# Broadened quantum-well gain absorbs far below the gap: wrong lineshape or wrong method?

**Question.** I am modelling a strained InGaAs well at 77 K with an assumed broadening $G$ = 4 meV and an assumed quasi-Fermi separation lying 20 meV above the transition edge. Since $kT$ = 6.64 meV, $G/kT$ = 0.603. I convolve the step-like gain with a Lorentzian. The result absorbs far below the gap, and its zero is not at $\hbar\omega=\Delta F$. Would a sech lineshape help? Would it help to broaden the emission first and convert it to gain afterwards?

---

## Answer

Broadening the emission first removes both defects, for either lineshape. The high-energy side then needs a sech with $G<kT$, because a Lorentzian makes the absorption there grow without bound.

### Model and conventions

Let $x=\hbar\omega-E_g$, with $E_g$ the edge of one subband pair, and $D=\Delta F-E_g>0$. Positive $g$ means gain. The model has equal in-plane electron and hole masses, equal densities, parabolic bands, a constant prefactor $g_m>0$ and a step that extends to infinite energy. Each band is in quasi-equilibrium at temperature $T$. The conduction and valence states of a transition are then filled with probabilities

$$f(x)=\frac{1}{1+e^{(x-D)/2kT}},\qquad f_v=1-f .$$

The unbroadened gain is $g_m\theta(x)P(x)$ with

$$P=f-f_v=2f-1=-\tanh\frac{x-D}{4kT}.$$

The emission factor is $r=f(1-f_v)=f^2$, and the Fermi functions give

$$P=r\left[1-e^{(x-D)/kT}\right].\tag{1}$$

The two normalised lineshapes are

$$B_L(u)=\frac{G/\pi}{u^2+G^2},\qquad B_s(u)=\frac{\operatorname{sech}(u/G)}{\pi G}.$$

$G$ is the half width at half maximum of $B_L$; that of $B_s$ is $G\,\mathrm{arccosh}\,2$. $B$ stands for either one, and $S(x)=\int_{-\infty}^{x}B(u)\,du$ is the broadened step.

### What will be derived

**A. Steps.** 
$$S_L=\frac12+\frac1\pi\arctan\frac xG,\qquad S_s=\frac2\pi\arctan e^{x/G}.$$

**B. Sub-gap tail of the convolved gain.** As $x\to-\infty$, $g_L\simeq-g_mG/(\pi|x|)$, whereas $|g_s|\le(2g_m/\pi)\,e^{-|x|/G}$.

**C. Transparency.** Both convolved gains are negative at $x=D$, so neither has its zero there.

**D. Emission first.** Let $R(x)=\int_0^\infty r(s)B(x-s)\,ds$ and

$$g_c(x)=g_mR(x)\left[1-e^{(x-D)/kT}\right].\tag{2}$$

This is positive for $x<D$, zero at $x=D$ and negative for $x>D$. As $x\to\infty$, it is unbounded for $B_L$. For $B_s$ it tends to $-g_m\sec(\pi G/2kT)$ if $G<kT$, and is unbounded if $G\ge kT$.

## Derivation 1: integrals along the energy axis

**A.** The Lorentzian has the antiderivative $\arctan(u/G)/\pi$, which equals $-1/2$ at $u=-\infty$. This gives $S_L$. For the sech, put $z=e^{u/G}$:

$$S_s=\frac1\pi\int_0^{e^{x/G}}\frac{2\,dz}{1+z^2}=\frac2\pi\arctan e^{x/G}.$$

**B.** Set $x=-y$ with $y>0$, and write $P=-1+2f$. Then

$$\frac{g_L(-y)}{g_m}=-\frac1\pi\arctan\frac Gy+\int_0^\infty 2f(s)\,B_L(y+s)\,ds.\tag{3}$$

The last term is positive. Since $B_L(y+s)<G/(\pi y^2)$, it is smaller than $GW/(\pi y^2)$, where

$$W=\int_0^\infty2f\,ds=4kT\ln\left(1+e^{D/2kT}\right).$$

It therefore falls as $1/y^2$, while the first term falls as $1/y$. The limit is $y\,g_L(-y)\to-g_mG/\pi$.

For the sech, $|P|\le1$ gives $|g_s(x)|\le g_mS_s(x)$. The bound in B follows from $\arctan z\le z$.

**C.** At $x=D$ substitute $s=D+u$. $P(D+u)=-\tanh(u/4kT)$ is odd in $u$ and $B$ is even, so the interval $-D<u<D$ cancels:

$$\frac{g(D)}{g_m}=-\int_D^\infty\tanh\frac{u}{4kT}\,B(u)\,du<0.\tag{4}$$

**D.** $R$ is an integral of positive functions, so $R>0$. The bracket in (2) alone sets the sign of $g_c$ and its zero.

For the Lorentzian at $x>0$, keep the part $0<s<x$, where $x-s<x$:

$$R(x)\ge\frac{G/\pi}{x^2+G^2}\int_0^xr(s)\,ds.$$

The factor $e^{(x-D)/kT}$ outgrows $x^2$, so $g_c\to-\infty$.

For the sech, use $e^{(s-D)/kT}r(s)=[1-f(s)]^2$ and put $s=x-Gu$:

$$e^{(x-D)/kT}R(x)=\frac1\pi\int_{-\infty}^{x/G}[1-f(x-Gu)]^2\,e^{uG/kT}\operatorname{sech}u\,du.$$

The square bracket lies between 0 and 1 and tends to 1 at fixed $u$. If $G<kT$, dominated convergence and the substitution $z=e^u$ give

$$\frac2\pi\int_0^\infty\frac{z^{G/kT}}{1+z^2}\,dz=\sec\frac{\pi G}{2kT},$$

which is Euler's integral. Since $R\to0$, the limit in D follows. If $G\ge kT$, the limiting integral diverges, and Fatou's lemma makes the absorption unbounded.

## Derivation 2: decay functions and a sum of steps

Define $\varphi(k)=\int B(u)e^{-iku}du$, where $\hbar k$ is a time. For the Lorentzian, $\varphi_L=e^{-G|k|}$.

For the sech, integrate $e^{-iqu}\operatorname{sech}u$, with $q=Gk$, round the rectangle between $\operatorname{Im}u=0$ and $\operatorname{Im}u=-\pi$. The pole at $u=-i\pi/2$ gives

$$(1+e^{-\pi q})\int_{-\infty}^{\infty}e^{-iqu}\operatorname{sech}u\,du=2\pi e^{-\pi q/2},$$

so $\varphi_s=\operatorname{sech}(\pi Gk/2)$.

**A.** $B$ is even, so $S(0)=1/2$. Integrating the inverse transform from 0 to $x$ gives

$$S_L(x)=\frac12+\frac1\pi J,\qquad J=\int_0^\infty e^{-Gk}\,\frac{\sin kx}{k}\,dk.$$

Here $\partial J/\partial G=-x/(x^2+G^2)$ and $J\to0$ as $G\to\infty$. Hence $J=\arctan(x/G)$.

For the sech, $\varphi_s$ is analytic for $|\operatorname{Im}k|<1/G$. Move the inverse transform to $\operatorname{Im}k=-\eta$ with $0<\eta<1/G$, and integrate over energy from $-\infty$ to $x$:

$$S_s(x)=\frac1{2\pi i}\int_{\operatorname{Im}k=-\eta}\varphi_s(k)\,\frac{e^{ikx}}{k}\,dk.$$

For $x<0$ close the path below. The poles $k=-i(2n+1)/G$ give

$$S_s(x)=\frac2\pi\sum_{n=0}^\infty\frac{(-1)^n}{2n+1}\,e^{(2n+1)x/G}=\frac2\pi\arctan e^{x/G}.$$

The relation $S(-x)=1-S(x)$ extends this to $x>0$, and continuity extends it to $x=0$.

**B.** Build the gain from steps: a first one of height $P(0)$ at the edge, then heights $P'(s)\,ds$ at $s>0$. Broadening each step gives

$$\frac{g(x)}{g_m}=P(0)S(x)+\int_0^\infty P'(s)S(x-s)\,ds.\tag{5}$$

At $x=-y$, $y\,S_L(-y-s)=(y/\pi)\arctan[G/(y+s)]$. This is at most $G/\pi$ and tends to $G/\pi$ at fixed $s$. The heights add up to $P(\infty)=-1$, so $y\,g_L\to-g_mG/\pi$.

For the sech, $P'<0$ and $0<S_s(x-s)<S_s(x)$. Equation (5) then lies between $-S_s(x)$ and $P(0)S_s(x)$. The series for $S_s$ alternates with decreasing terms, so its first term bounds it. This is the bound in B.

**C.** Put $x=D$ in (5). $P'$ is even about $s=D$ and $S(D-s)-1/2$ is odd about it. The interval from 0 to $2D$ therefore contributes $[P(2D)-P(0)]/2=-P(0)$, and

$$\frac{g(D)}{g_m}=-P(0)S(-D)+\int_{2D}^\infty P'(s)S(D-s)\,ds.\tag{6}$$

Both terms are negative.

**D.** The emission is also a sum of steps. Its heights add up to $r(\infty)=0$, so

$$R(x)=\int_0^\infty[-r'(s)]\,[S(x)-S(x-s)]\,ds.\tag{7}$$

Both brackets are positive, hence $R>0$, and (2) has the stated signs and zero.

For the Lorentzian, $S_L$ is concave at positive argument, so $S_L(x)-S_L(x-s)\ge sB_L(x)$ for $0<s<x$. Thus $R$ is at least $B_L(x)\int_0^xs[-r'(s)]\,ds$, and the exponential in (2) again makes $g_c$ unbounded.

For the sech, let $\hat r(k)=\int_0^\infty r(s)e^{-iks}ds$. At large $s$, $r=e^{-(s-D)/kT}$ plus terms of order $e^{-3s/2kT}$. Therefore

$$\hat r(k)=\frac{e^{D/kT}}{1/kT+ik}+(\text{a part analytic for }\operatorname{Im}k<3/2kT).$$

The transform of $R$ is $\hat r\varphi_s$. For $x\to\infty$, raise the inversion path past the pole nearest the real axis:

- If $G<kT$, that pole is $k=i/kT$, and $R\simeq\varphi_s(i/kT)\,e^{-(x-D)/kT}$. Here $\varphi_s(i/kT)=\sec(\pi G/2kT)$, which is the plateau in D.
- If $G>kT$, it is $k=i/G$, and $R\simeq(2/\pi G)\,\hat r(i/G)\,e^{-x/G}$ with $\hat r(i/G)>0$. Multiplication by $e^{x/kT}$ makes this grow.
- If $G=kT$, the poles merge, and $R\simeq(2x/\pi G)\,e^{-(x-D)/kT}$. The absorption grows linearly.

## Numbers for the model well

| $x$ (meV) | Convolved gain $g_L/g_m$ | Leading form $-G/(\pi\lvert x\rvert)$ | Emission first, Lorentzian |
|---|---|---|---|
| −100 | −0.00853 | −0.0127 | 0.00120 |
| −300 | −0.00368 | −0.00424 | 1.54 × 10⁻⁴ |

The second column approaches the third as $|x|$ grows past $W$ = 45.3 meV. The last column is positive, so the false absorption has gone.

Far below the edge the gain convolved with a Lorentzian stays negative, whereas the sech version dies away rapidly and the emission-first Lorentzian stays positive. The curves show $g/g_m$ below the edge for $T$ = 77 K, $G$ = 4 meV and $D$ = 20 meV.

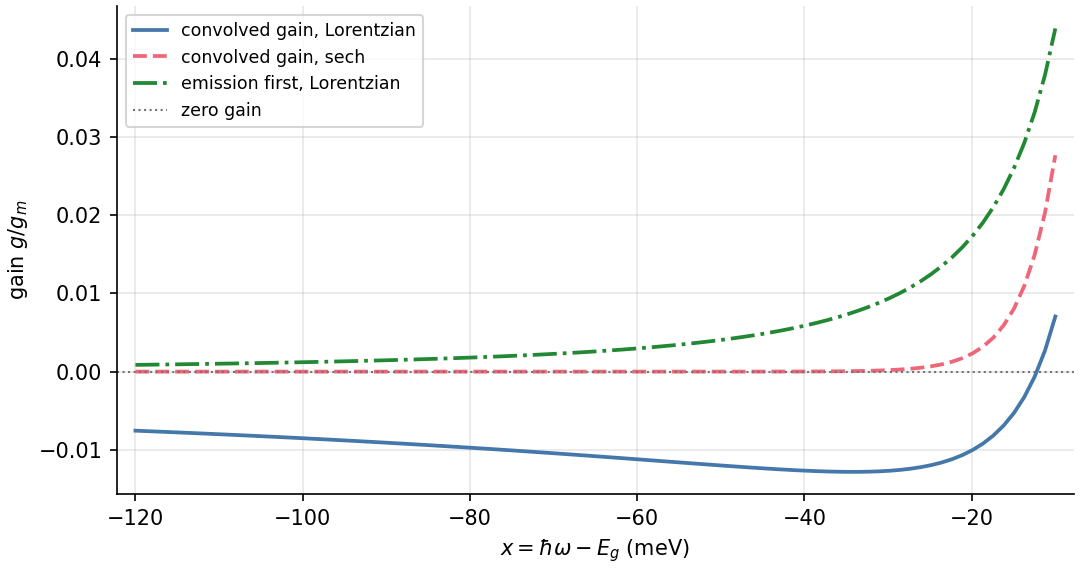

Convolving the gain puts its zero below $\Delta F$ by 1.86 meV with the Lorentzian and by 0.0869 meV with the sech. Equation (2) puts it at $\Delta F$ for both.

At $x$ = +100 meV, the emission-first Lorentzian gives $g_c/g_m$ = −362. The sech version tends to −1.71 instead of the unbroadened −1. To keep that plateau within 10 percent of −1, the model needs

$$G\le\frac{2kT}{\pi}\arccos\frac{1}{1+\epsilon},$$

with $\epsilon$ the allowed fractional excess. This is 1.82 meV at 77 K.

## What each route assumes

**Both routes** use the model above and one lineshape, the same for every transition energy. Part C also uses the symmetry of the occupations about $D$, which comes from equal masses and equal densities.

**Derivation 1** assumes an explicit, positive, even $B(u)$. The tail needs $1+P$ to be integrable, and the sech plateau needs $e^{u/kT}B_s(u)$ to be integrable, which is the condition $G<kT$.

**Derivation 2** assumes that $P$ and $r$ are differentiable above the edge and monotonic, so that they can be built from steps of known sign. For the sech it also needs $\varphi_s$ continued to complex $k$ and the leading exponential of $r$. The condition $G<kT$ then appears as the order of two poles.